## Problem: cooling a PtSi film on a thinned Si wafer

A PtSi film covers the front face of a thinned, free-standing Si(001) disc. At the temperature $T_r$ the film is free of stress and the disc is flat. The disc then cools uniformly to $T_0$. Find

1. the film stress at $T_0$, with its sign,
2. the curvature of the disc, its radius of curvature and the direction of bending,
3. the bow, meaning the height difference between centre and rim.

| Quantity | Value | Origin |
|---|---|---|
| Film thickness $h_f$ | 50 nm | given |
| Wafer thickness $h_s$ | 100 µm | given |
| Disc diameter $D$ | 20 mm | given |
| Final temperature $T_0$ | 293 K | given |
| Relaxation temperature $T_r$ | 700 K | assumed |
| Film biaxial modulus $M_f$ | 200 GPa | assumed |
| Film expansion coefficient $\alpha_f$ | 10 ppm/K | assumed |
| Si expansion coefficient $\alpha_s$ | 2.6 ppm/K | compiled value at 293 K, Kaye and Laby Online (NPL) |
| Si $C_{11}$ | 165.64 GPa | compiled value, Oses 2018 |
| Si $C_{12}$ | 63.94 GPa | compiled value, Oses 2018 |

**Premises.** Stress in the film is fully relaxed above $T_r$. Below $T_r$ the film is linearly elastic, isotropic in its plane and perfectly bonded. Moduli and expansion coefficients are constant. Strains are small, the deflection is small against $h_s$, and edge zones are left out. Because three film parameters are assumed, the answers belong to this model film.

**Signs.** Tensile stress and strain are positive. The coordinate $z$ starts at the wafer's midplane and points towards the film.

## Solution

### Step 1: the mismatch strain

Imagine the film detached during cooling. Relative to their lengths at $T_r$, the film would shrink by $\alpha_f(T_r-T_0)$ and the wafer by $\alpha_s(T_r-T_0)$.

**Pause and predict:** here $\alpha_f>\alpha_s$. Must the film be stretched or compressed to fit the wafer again?

It must be stretched, because it has become the shorter layer. The required strain is

$$\varepsilon_m=(\alpha_f-\alpha_s)(T_r-T_0).$$

With numbers,

$$\varepsilon_m=(10-2.6)\ \text{ppm/K}\times(700-293)\ \text{K}=0.301\ \%.$$

### Step 2: the wafer's biaxial modulus

Stretch Si(001) equally along both in-plane cube axes by $\varepsilon$. The faces are free, so the normal stress vanishes:

$$0=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}.$$

**Pause and predict:** does the wafer become thinner, and does this lower the in-plane stress?

Both happen, since $C_{11}$ and $C_{12}$ are positive here: $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. Insert this into the in-plane stress $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$ and write $\sigma=M_s\varepsilon$:

$$M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=180\ \text{GPa}.$$

### Step 3: balance of force and moment

Let the wafer acquire a uniform strain $\varepsilon_0$ and a spherical curvature $\kappa$. Measured from the unstressed wafer at $T_0$, the strain is $\varepsilon_0+\kappa z$. The stresses are

$$\sigma_s(z)=M_s(\varepsilon_0+\kappa z),\qquad \sigma_f(z)=M_f(\varepsilon_m+\varepsilon_0+\kappa z).$$

**Pause and predict:** no external load acts on the disc. Which two integrals over the total thickness must vanish?

The force per width and the moment per width must vanish:

$$M_sh_s\varepsilon_0+\int_{h_s/2}^{h_s/2+h_f}\sigma_f\,dz=0,$$

$$\frac{M_sh_s^3}{12}\kappa+\int_{h_s/2}^{h_s/2+h_f}\sigma_f\,z\,dz=0.$$

Now take $h_f\ll h_s$ at fixed $M_f/M_s$. To leading order the film stress is $\sigma_f=M_f\varepsilon_m$, and its force $\sigma_fh_f$ acts at $z=h_s/2$. The two balances become

$$M_sh_s\varepsilon_0+\sigma_fh_f=0,\qquad \frac{M_sh_s^3}{12}\kappa+\frac{\sigma_fh_fh_s}{2}=0.$$

Hence

$$\boxed{\sigma_f=M_f(\alpha_f-\alpha_s)(T_r-T_0)}$$

$$\boxed{|\kappa|=\frac{6M_fh_f|\alpha_f-\alpha_s|(T_r-T_0)}{M_sh_s^2}}$$

The signed curvature is $\kappa=-6\sigma_fh_f/(M_sh_s^2)$.

### Step 4: stress and curvature

The film stress is

$$\sigma_f=(200\ \text{GPa})(0.301\ \%)=602\ \text{MPa}.$$

It is positive, hence tensile. The film force per width is

$$\sigma_fh_f=(602\ \text{MPa})(50\ \text{nm})=30.1\ \text{N/m}.$$

The denominator is $M_sh_s^2=1.80$ kN, so

$$|\kappa|=\frac{6(30.1\ \text{N/m})}{1.80\ \text{kN}}=0.100\ \text{m}^{-1}.$$

The radius of curvature is $1/|\kappa|=9.97$ m.

**Pause and predict:** which face of the disc is concave?

Since $\kappa<0$, the strain $\kappa z$ shortens the face that carries the film. The film side is concave.

### Step 5: the bow

For small slopes, a surface of curvature $|\kappa|$ departs from its tangent plane by $|\kappa|\rho^2/2$ at distance $\rho$ from the centre. At the rim $\rho=D/2$, which gives

$$w=\frac{|\kappa|D^2}{8}=\frac{(0.100\ \text{m}^{-1})(20\ \text{mm})^2}{8}=5.01\ \text{µm}.$$

This is less than a tenth of the wafer thickness, in keeping with the premise of small deflection.

### Step 6: test the thin-film step

Write $r=h_f/h_s$ and $m=M_f/M_s$. Solving both balances of Step 3 with every power of $r$ retained gives

$$\kappa=-\frac{6M_fh_f\varepsilon_m}{M_sh_s^2}\;\frac{1+r}{1+4mr+6mr^2+4mr^3+m^2r^4}.$$

**Pause and predict:** what happens to the second fraction as $r\to0$?

It tends to 1, which recovers the boxed curvature. For the present layers it lowers $|\kappa|$ by 0.17 %.

The film stress has its own correction. At the interface the wafer strain is, to leading order,

$$\varepsilon_0+\frac{\kappa h_s}{2}=-(1+3)\frac{\sigma_fh_f}{M_sh_s}=-4mr\,\varepsilon_m.$$

This relieves a fraction $4mr$ of the film stress, here 0.22 %.

### Step 7: thin the wafer further

**Pause and predict:** halve $h_s$ and keep everything else. What happens to the stress, the curvature and the ratio $w/h_s$?

The leading-order stress stays the same, because it does not contain $h_s$. The curvature grows by a factor of 4, and so does the bow. The ratio $w/h_s$ grows by a factor of 8, from 0.050 to 0.40. The bow then exceeds a tenth of the thickness, so the same small-deflection test is no longer met.

The bow curve falls with increasing wafer thickness and crosses the rising line $h_s/10$ at $h_s=79.4$ µm; the small-deflection test is met only to the right of this crossing. Plotted are the leading-order bow $w$ and this limit against $h_s$, for a film of 50 nm on a disc of 20 mm diameter, cooled from 700 K to 293 K, with all material constants as in the table.

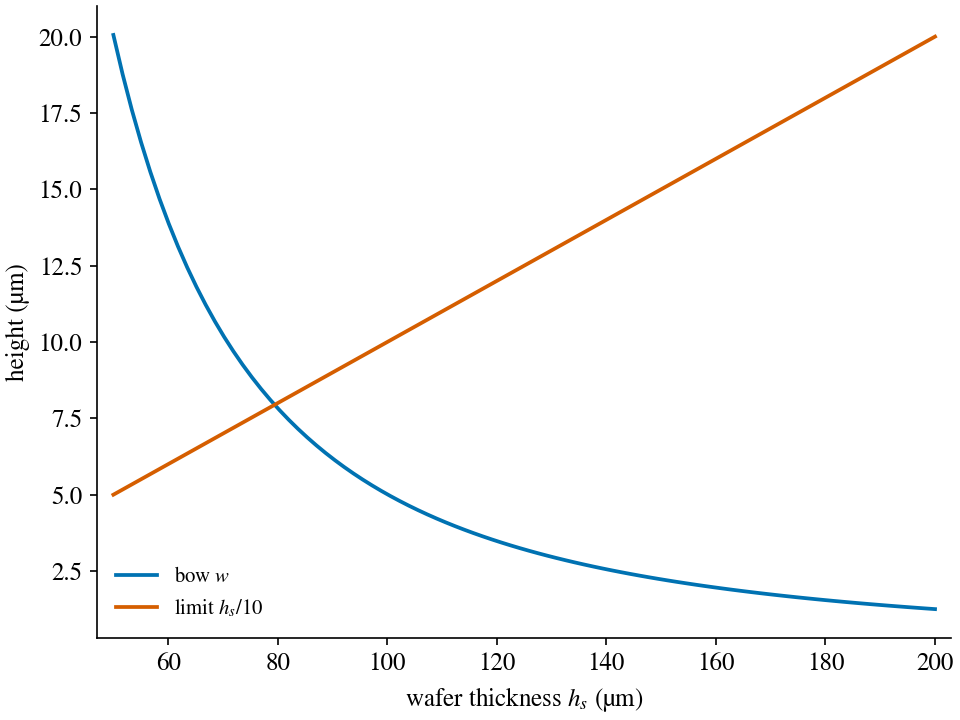

## Answers

| Quantity at $T_0$ | Model result |
|---|---|
| Film stress | 602 MPa, tensile |
| Curvature magnitude | 0.100 m⁻¹ |
| Radius of curvature | 9.97 m |
| Bending direction | film side concave |
| Bow | 5.01 µm |